**Student:** I have a complaint about closed-shell double excitations. With $E_{ai}=\sum_\sigma a^\dagger_{a\sigma}a_{i\sigma}$ and four distinct indices, $E_{ai}E_{bj}|\mathrm{HF}\rangle$ and $E_{aj}E_{bi}|\mathrm{HF}\rangle$ each have norm squared 4, and their overlap is $-2$. Their sum over 2 and difference over $2\sqrt3$ are orthonormal. The dual bra of the first is $\langle\mathrm{HF}|(2E_{jb}E_{ia}+E_{ib}E_{ja})/6$. All of this assumes orthonormal orbitals. For two distant H₂ molecules I want to use each molecule's own antibonding orbital. Surely I may?

**Lecturer:** Let us find out what that costs. Which orbitals overlap?

**Student:** Put the molecules A and B side by side, with parallel bonds perpendicular to the line of centres. Each has a bonding orbital $g$ and an antibonding orbital $u$, all real. I expect every pair across the gap to overlap.

**Lecturer:** Reflect in the plane that bisects both bonds. Each $g$ is even and each $u$ is odd, so every $g$ is orthogonal to every $u$. That leaves $\langle g_A|g_B\rangle$ and $\langle u_A|u_B\rangle$. For the occupied pair, take $i$ and $j$ to be the symmetrically orthonormalised combinations of $g_A$ and $g_B$. They span the same space, so the closed-shell determinant is the same state. Now drop one assumption: keep $a=u_A$ and $b=u_B$ as they are, each normalised, with

$$S=\begin{pmatrix}1&t\\t&1\end{pmatrix},\qquad t=\langle a|b\rangle .$$

**Student:** Where does $t$ enter the derivation?

**Lecturer:** In the contraction of the virtual operators. It is $\{a_{a\sigma},a^\dagger_{b\tau}\}=S_{ab}\,\delta_{\sigma\tau}$, where the orthonormal derivation writes $\delta_{ab}\delta_{\sigma\tau}$. Define

$$|cd\rangle=E_{ci}E_{dj}|\mathrm{HF}\rangle,\qquad c,d\in\{a,b\},$$

with $E_{ic}=E_{ci}^\dagger$. Your two states are $|ab\rangle$ and $|ba\rangle$, because excitation operators commute. In $\langle ab|cd\rangle$, the hole in $i$ must match the hole in $i$ with equal spin $\sigma$, and likewise for $j$ with spin $\tau$. The two virtual electrons can then be paired directly, or crosswise with a minus sign if their spins agree:

$$\langle ab|cd\rangle=\sum_{\sigma\tau}\left(S_{ac}S_{bd}-\delta_{\sigma\tau}S_{ad}S_{bc}\right)=4S_{ac}S_{bd}-2S_{ad}S_{bc}.$$

The same formula holds for any choice of the two labels in the bra.

**Student:** Then I get

$$\langle ab|ab\rangle=4-2t^2,\qquad \langle ab|ba\rangle=-2+4t^2 .$$

The corrections are quadratic. The sum has norm squared $4(1+t^2)$ and the difference has $12(1-t^2)$. They stay orthogonal to each other, since $|ab\rangle$ and $|ba\rangle$ have equal norms. I renormalise and go home.

**Lecturer:** You have left out $|aa\rangle$ and $|bb\rangle$, in which both excited electrons enter the same virtual orbital.

**Student:** They are different excitations. Why should they matter?

**Lecturer:** Apply the formula:

$$\langle aa|aa\rangle=2,\qquad \langle aa|ab\rangle=\langle aa|ba\rangle=4t-2t=2t .$$

The difference $|ab\rangle-|ba\rangle$, your triplet-pair state, is orthogonal to $|aa\rangle$ because the two terms cancel. For the sum, your singlet-pair state, they add. After normalisation its overlap with $|aa\rangle$ is

$$\frac{4t}{\sqrt2\cdot2\sqrt{1+t^2}}=\frac{\sqrt2\,t}{\sqrt{1+t^2}} .$$

The first correction to the orthonormal basis is therefore linear in $t$. Renormalising your two states cannot remove it.

**Student:** And the dual bra? Its coefficients 2 and 1 came from inverting a matrix with entries 4 and $-2$. I suppose those coefficients are now ruined.

**Lecturer:** Test them. Write the old bra as $\langle\overline{ab}|=(2\langle ab|+\langle ba|)/6$. Then

$$\langle\overline{ab}|cd\rangle=\frac{2(4S_{ac}S_{bd}-2S_{ad}S_{bc})+(4S_{ad}S_{bc}-2S_{ac}S_{bd})}{6}=S_{ac}S_{bd}.$$

**Student:** So the spin part still works, and what remains is a product of orbital overlaps.

**Lecturer:** Yes. Take a state $\sum_{cd}C_{cd}|cd\rangle$. The old bra should return $C_{ab}$, but it returns

$$(SCS)_{ab}=C_{ab}+t\,(C_{aa}+C_{bb})+t^2C_{ba}.$$

The repair is to replace the virtual orbitals in the bra by their duals, $(a-tb)/(1-t^2)$ and $(b-ta)/(1-t^2)$. Expanding the product gives the corrected bra

$$\frac{(2+t^2)\langle ab|+(1+2t^2)\langle ba|-3t\left(\langle aa|+\langle bb|\right)}{6(1-t^2)^2}.$$

To first order this is

$$\frac{2\langle ab|+\langle ba|}{6}-\frac t2\left(\langle aa|+\langle bb|\right).$$

The second term is the first correction to the dual bra.

**Student:** I care about energies. For orthonormal canonical orbitals,

$$E_{\mathrm{MP2}}=-\sum_{ijab}\frac{(ia|jb)\left[2(ia|jb)-(ib|ja)\right]}{\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j}.$$

A linear error in the dual bra should give a linear error here.

**Lecturer:** We need a model to decide that. Let the Fock operator act as one number on the span of $i,j$ and as another on the span of $a,b$, so that every denominator is the same $D>0$. Consider the pair $i\ne j$, counted in both orders, and let $K_{cd}=(ic|jd)$. The spin count used for the overlaps gives $\langle cd|H|\mathrm{HF}\rangle=4K_{cd}-2K_{dc}$. Expand this pair's part of the first-order wavefunction as $\sum_{cd}C_{cd}|cd\rangle$ and project the first-order equation with the old bra:

$$D\,(SCS)_{cd}=-K_{cd},\qquad E=\sum_{cd}C_{cd}\,(4K_{cd}-2K_{dc}).$$

**Student:** If I ignore the overlap, I set $C=-K/D$. That reproduces the MP2 formula with my non-orthogonal orbitals inserted:

$$E_{\text{naive}}=-\frac2D\sum_{cd}K_{cd}\,(2K_{cd}-K_{dc}).$$

But I cannot compare it with the correct energy without the integrals.

**Lecturer:** Use a long-range premise. Let $a',b'$ be the symmetrically orthonormalised virtual orbitals, and drop product densities of orthonormalised orbitals that belong to different molecules. Then $(ia'|jb')=k$ survives, and the other three integrals of this type vanish. Write

$$a=p\,a'+q\,b',\qquad b=q\,a'+p\,b',\qquad p^2+q^2=1,\qquad 2pq=t .$$

Insert these into $K_{cd}$.

**Student:** I find $K_{ab}=kp^2$, $K_{ba}=kq^2$ and $K_{aa}=K_{bb}=kpq=kt/2$. So

$$\sum_{cd}K_{cd}^2=k^2(p^2+q^2)^2=k^2,\qquad \sum_{cd}K_{cd}K_{dc}=4p^2q^2k^2=t^2k^2 .$$

My energy is

$$E_{\text{naive}}=-\frac{4k^2}{D}\left(1-\frac{t^2}{2}\right).$$

**Lecturer:** And the correct one?

**Student:** In the orthonormal orbitals the first-order state is $-(k/D)|a'b'\rangle$, so $E=-4k^2/D$. My shortcut loses a fraction $t^2/2$ of the pair energy. The linear term has gone! Does that mean my amplitudes were fine after all?

**Lecturer:** Check $C_{aa}$. Solving for the orthonormal orbitals gives $a'=(pa-qb)/(p^2-q^2)$ and $b'=(pb-qa)/(p^2-q^2)$. Since $(p^2-q^2)^2=1-t^2$, expanding $-(k/D)|a'b'\rangle$ gives

$$C_{aa}=+\frac{k}{2D}\,\frac{t}{1-t^2},\qquad C_{aa}^{\text{naive}}=-\frac{K_{aa}}{D}=-\frac{k\,t}{2D}.$$

**Student:** The wrong sign, at first order in $t$. So the amplitude error is linear while the energy error is quadratic.

**Lecturer:** In this model, yes. The integral that multiplies $C_{aa}$ in the energy is itself proportional to $t$, so the wrong sign contributes at order $t^2$.

The amplitude error rises from zero with a finite slope, while the energy error starts out flat and stays well below it. The curves show the magnitudes of $C_{aa}^{\text{naive}}-C_{aa}$, in units of $k/D$, and of $E_{\text{naive}}-E$, in units of the correct pair energy's magnitude $4k^2/D$, against the overlap $t$.

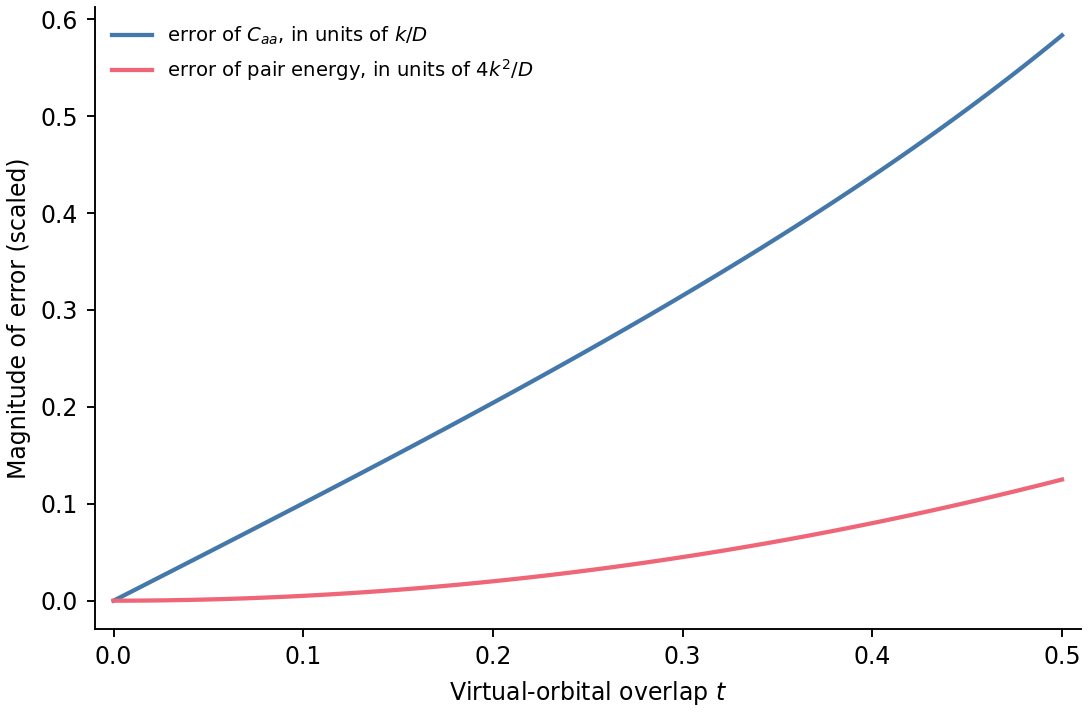

**Student:** Now give me the size of $t$. "Far apart" is not a number.

**Lecturer:** Build the orbitals from one Slater 1s function per atom, with an assumed exponent $\zeta$ of 2.3 Å⁻¹ and an assumed bond length $r$ of 0.75 Å. Two such functions at distance $x/\zeta$ have, in prolate spheroidal coordinates, the overlap

$$s(x)=\frac{x^3}{4}\int_1^\infty\!\!d\xi\int_{-1}^{1}\!\!d\eta\,(\xi^2-\eta^2)e^{-x\xi}=e^{-x}\left(1+x+\frac{x^2}{3}\right).$$

Each antibonding orbital is the difference of its two atomic functions divided by $\sqrt{2[1-s(\zeta r)]}$. Across the gap there are two atom pairs at the separation $R$ and two at the diagonal distance $\sqrt{R^2+r^2}$, the latter with a minus sign:

$$t=\frac{s(\zeta R)-s\!\left(\zeta\sqrt{R^2+r^2}\right)}{1-s(\zeta r)} .$$

**Student:** The two terms nearly cancel at large $R$. Does $t$ then still fall off exponentially?

**Lecturer:** Expand the diagonal distance as $R+r^2/(2R)$ and use $s'(x)=-e^{-x}x(1+x)/3$. For $R$ much larger than both $r$ and $\zeta r^2$,

$$t\simeq\frac{\zeta^2r^2\,(1+\zeta R)\,e^{-\zeta R}}{6\,[1-s(\zeta r)]} .$$

The cancellation changes the prefactor and leaves the exponential. The full expression for $t$ gives these values for the model dimer:

| $R$ (Å) | $t$ | Overlap of singlet pair with normalised $\lvert aa\rangle$ | Fraction of pair energy lost, $t^2/2$ |
|---|---|---|---|
| 4 | 0.00141 | 0.00199 | 9.92 × 10⁻⁷ |
| 5 | 1.75 × 10⁻⁴ | 2.48 × 10⁻⁴ | 1.54 × 10⁻⁸ |
| 6 | 2.10 × 10⁻⁵ | 2.97 × 10⁻⁵ | 2.21 × 10⁻¹⁰ |

**Student:** So even at the shortest separation in the table, $t$ is below one hundredth. I was right to use my orbitals.

**Lecturer:** For the pair energy at these separations, the model supports you: the lost fraction is below one part in a hundred thousand. For the amplitudes, your shortcut gives $C_{aa}$ the wrong sign at every $t$ between 0 and 1, however small. If you want that amplitude, use dual orbitals in the bra for $C_{aa}$.

**Student:** What would that bra be?

**Lecturer:** The old one is $\langle aa|/2$. Replacing both orbitals by $a-tb$ gives, to first order,

$$\frac12\langle aa|-\frac t2\left(\langle ab|+\langle ba|\right).$$

Apply it to the first-order state. To first order in $t$, the old part returns $-kt/(2D)$. The new part returns $-\tfrac t2(4-2)(-k/D)=+kt/D$. Their sum is $+kt/(2D)$, the correct amplitude.